Maximum stable thickness of a stressed cap or liner

STATEMENT

A wide, flat, elastic film of thickness h is bonded to a thick substrate and carries the same tensile stress σ in every in-plane direction. A straight delamination front has run inward from a free edge of the film, and the detached length is large compared with h. Per unit area of newly separated interface, the advance of this front releases the elastic energy

G = (1 − ν²)σ²h/(2E).   (1)

Here E is Young's modulus and ν is Poisson's ratio of the film. If separating a unit area of the interface consumes the energy Γ, the front cannot advance as long as

h < h*,  with  h* = 2EΓ/[(1 − ν²)σ²].   (2)

The length h* is the maximum stable thickness. "Stable" means here that steady advance of the straight front would raise the total energy. The elastic constants of the substrate do not appear in (1) or (2).

CONVENTIONS AND PREMISES

The axis x₁ lies in the film plane, is normal to the front, and points from the detached part towards the bonded part. The axis x₂ runs along the front, and x₃ points out of the substrate. The normal stresses along x₁ and x₂ are σ₁ and σ₂, with tension counted positive. Displacements and strain changes are measured from the fully bonded state.

(a) The film is isotropic and linearly elastic, with −1 < ν < 1/2. Strains and rotations are small, and the temperature is constant.

(b) The substrate is a homogeneous, linearly elastic half-space. It is free of stress before delamination.

(c) The top surface of the film, its free edge and both faces of the delamination carry no traction. There are no body forces and no external loads.

(d) The film is so wide along x₂ that all fields are independent of x₂, and detachment does not change the strain along x₂. This is the plane-strain condition.

(e) The toughness Γ is a constant of the interface, taken at the mixture of opening and shear that acts at this front. All inelastic work of separation is counted in Γ.

PROOF

Step 1. Energy density of the film.

Far from the front the film stresses are uniform. Since the top surface is free of traction, the stress along x₃ vanishes there, and the film is in plane stress. Hooke's law then relates changes of strain to changes of stress by

Δε₁ = (Δσ₁ − νΔσ₂)/E,
Δε₂ = (Δσ₂ − νΔσ₁)/E.   (3)

The elastic energy per unit volume is half the sum of the products of stress and elastic strain. With the elastic strains (σ₁ − νσ₂)/E and (σ₂ − νσ₁)/E this gives

W = (σ₁² + σ₂² − 2νσ₁σ₂)/(2E).   (4)

Step 2. The bonded film far ahead of the front.

Here σ₁ = σ₂ = σ. Insertion in (4) gives the density

w = (2σ² − 2νσ²)/(2E) = (1 − ν)σ²/E.   (5)

Step 3. The detached film far behind the front.

Consider the piece of film between a cut normal to x₁ and the free edge. By premise (c) no load acts on this piece except through the cut. Equilibrium therefore requires that the force and the moment transmitted by the cut vanish. By Saint-Venant's principle the stress at a cut far from both the front and the edge is the one belonging to these vanishing resultants, so σ₁ = 0.

Detachment has thus changed the stress along x₁ by Δσ₁ = −σ. Premise (d) sets Δε₂ = 0, and the second line of (3) becomes

0 = Δσ₂ + νσ,  hence  Δσ₂ = −νσ.

The stress that remains along the front is

σ₂ = σ − νσ = (1 − ν)σ.   (6)

The first line of (3) gives the accompanying strain change,

Δε₁ = (−σ + ν²σ)/E = −(1 − ν²)σ/E.   (7)

The strip shortens normal to the front and stays under tension along it. With σ₁ = 0 and (6), the density (4) becomes

w′ = (1 − ν)²σ²/(2E).   (8)

Step 4. The release rate is the difference of the two densities times h.

Rice's J-integral equals the energy release rate of a crack with traction-free faces in an elastic solid whose properties do not vary along the direction of advance. It has the same value on every contour that leads around the front from one crack face to the other. The film and substrate meet this condition, because their properties and the built-in strain of the film depend on x₃ alone. With the outward normal n, the traction t on the contour, the displacement u and the arc length s,

G = J = ∫ (W n₁ − t·∂u/∂x₁) ds.   (9)

Take a contour of large radius r. It starts on the substrate surface behind the front, follows a semicircle through the substrate to the interface ahead, rises through the bonded film, returns along the top surface, and descends through the detached film to its lower face. The four parts contribute as follows.

Semicircle in the substrate. The bonded film pulls with the force σh per unit length of front, while the detached film transmits no force. The substrate therefore carries a line load σh near the front. At distances large compared with every length set by the film, the load and r are the remaining quantities that fix the stress, so the stress is proportional to σh/r. The displacement gradients fall off in the same way. Both terms of the integrand in (9) then fall as 1/r², while the length of the semicircle is πr. The contribution falls as 1/r and vanishes as r → ∞.

Cut through the bonded film. Here n₁ = 1. The displacement gradient tends to zero with growing r, because displacements are measured from the bonded state. The density tends to w. The contribution is hw.

Top surface. Here n₁ = 0 and t = 0. The contribution is zero.

Cut through the detached film. Here n₁ = −1. By Step 3 the cut carries no traction, so the second term of (9) vanishes although the film has shortened. The contribution is −hw′.

The sum is

G = h(w − w′).   (10)

Step 5. Evaluation.

Inserting (5) and (8) in (10) gives

G = (σ²h/E)[(1 − ν) − (1 − ν)²/2]
  = (σ²h/(2E))(1 − ν)[2 − (1 − ν)]
  = (σ²h/(2E))(1 − ν)(1 + ν)
  = (1 − ν²)σ²h/(2E).

This is (1). The equi-biaxial stress is the same in all in-plane axes, so the result holds for each orientation of the straight front.

Step 6. Thickness limit.

When the front advances over an area dA, the elastic energy falls by G dA and the separation consumes Γ dA. The total energy changes by (Γ − G)dA. The advance raises the total energy if G < Γ. By (1) this condition reads

(1 − ν²)σ²h/(2E) < Γ.

The factor (1 − ν²)σ²/(2E) is positive for σ > 0 and the stated range of ν. Division by it preserves the inequality and gives (2). At h = h* the release rate equals Γ. ∎

SECOND ROUTE TO THE RELEASE RATE

The difference w − w′ also follows from the work of relaxation. Let a holder grip a strip of film and lower σ₁ slowly from σ to zero, while the strain along x₂ stays fixed. Let c be the shortening per unit length. By (3) with Δε₂ = 0, the stress falls linearly,

σ₁ = σ − Ec/(1 − ν²),

and reaches zero at c = (1 − ν²)σ/E, in agreement with (7). The strip does no work along x₂, where it does not move, and none along x₃, where it carries no stress. The work delivered to the holder per unit film area is therefore the whole loss of elastic energy:

h ∫ σ₁ dc = ½ hσ · (1 − ν²)σ/E = (1 − ν²)σ²h/(2E).

The integral runs from c = 0 to c = (1 − ν²)σ/E. It is the area of a triangle with height σ and base (1 − ν²)σ/E.

CONSEQUENCES

1. Dependence on stress and toughness.

At fixed E and ν, h* is proportional to Γ/σ². Doubling the stress reduces the permitted thickness to one quarter. Solved for the stress, the limit for a film of given thickness is

σ* = √{2EΓ/[(1 − ν²)h]}.   (11)

2. Prescribed stress and prescribed misfit.

At prescribed stress, h* grows in proportion to E. The dependence reverses if the misfit strain is prescribed. Suppose the film, once free, would contract by the strain m in both in-plane directions. The bonded film then has the stress σ = Em/(1 − ν), and (2) becomes

h* = 2Γ(1 − ν)/[(1 + ν)Em²].   (12)

At given m and ν, a stiffer film has a smaller permitted thickness, because its stress rises in proportion to E and enters (2) squared.

3. Unequal in-plane stresses.

Let the bonded film carry σ₁ = p normal to the front and σ₂ = q along it, without in-plane shear in these axes. Detachment removes p, and the condition Δε₂ = 0 leaves σ₂ = q − νp. From (4) and (10),

G = (h/(2E))[p² + q² − 2νpq − (q − νp)²]
  = (1 − ν²)p²h/(2E).   (13)

The stress q along the front cancels. For a film with unequal principal stresses and a front along one principal axis, the stress to insert in (2) is the one normal to the front.

4. Stress gradient through the thickness.

Let z be the height above the mid-plane of the film, and let the bonded stress be σ(z) = σ₀ + 2gz/h in both in-plane directions, with σ₀ > 0 and g ≥ 0. The mean stress is σ₀, and the stress at the top surface is σ₀ + g. Complete removal of σ₁ requires the strain change −(1 − ν²)σ(z)/E. This is linear in z, so a uniform shortening and a uniform curvature of the strip supply it. The top contracts at least as much as the bottom, and any curvature bends the strip away from the substrate. The derivation of (10) applies at each height, and

G = ((1 − ν²)/(2E)) ∫ σ(z)² dz
  = (1 − ν²)h(σ₀² + g²/3)/(2E),   (14)

with the integral taken from −h/2 to h/2. The term linear in z cancels by symmetry. In the thickness limit σ² is replaced by σ₀² + g²/3. At given mean stress, a gradient lowers the permitted thickness.

5. Steady advance and complete release.

By (5) and (8) the detached strip retains the fraction w′/w = (1 − ν)/2 of its elastic energy, since it is still stretched along the front. Consider now an island of film so large that its bonded energy per unit area is hw. If it is detached completely and relaxes in both directions, it releases hw per unit area. This exceeds Γ when h is larger than

h° = EΓ/[(1 − ν)σ²] = h*(1 + ν)/2.   (15)

Since ν < 1, h° is smaller than h*. For h° < h < h* complete detachment would lower the total energy, yet the steady plane-strain front cannot advance. In this interval (2) expresses a barrier to the advance of the front, and the bonded film is not the state of lowest energy.

NUMERICAL ILLUSTRATION: RU LINER ON SIO₂

A model liner stands for Ru on SiO₂. It is 3 nm thick and carries an equi-biaxial tension of 1 GPa. The assumed model parameters are E = 400 GPa and ν = 0.3 for the liner and Γ = 1 J/m² for the interface. The SiO₂ is represented by the half-space of premise (b).

Behind the front, (6) leaves a tension of 0.700 GPa along the front, and (7) gives a contraction of 0.228 percent normal to it. Equation (1) gives the release rate

G = 0.00341 J/m².

The maximum stable thickness from (2) is

h* = 2EΓ/[(1 − ν²)σ²] = 879 nm.

The model liner is thinner than h*, and its G is smaller than Γ. Under the stated premises, steady edge delamination of this liner cannot advance.

Both thickness limits fall as the tension rises, and the model liner lies far below them. The curves show h* from (2) and h° from (15) against σ, with E = 400 GPa, ν = 0.3 and Γ = 1 J/m² held fixed. In the band between them, complete detachment would lower the total energy, yet the steady front cannot advance.

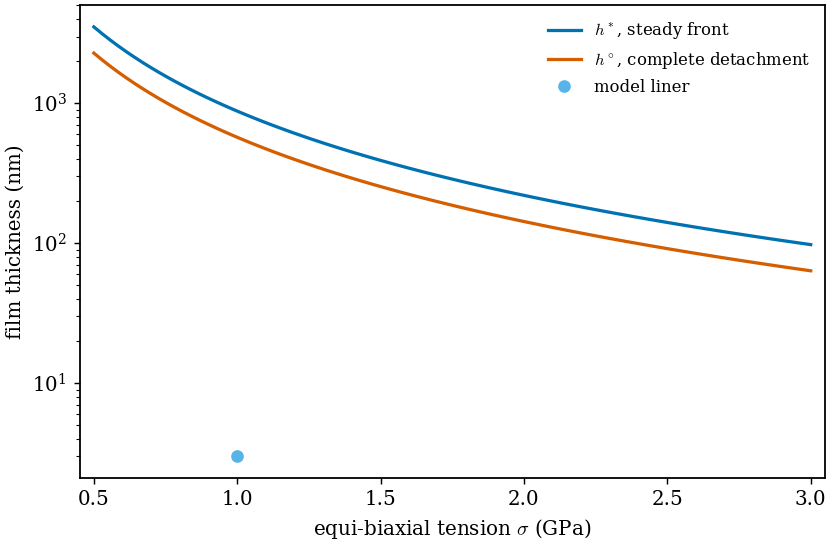

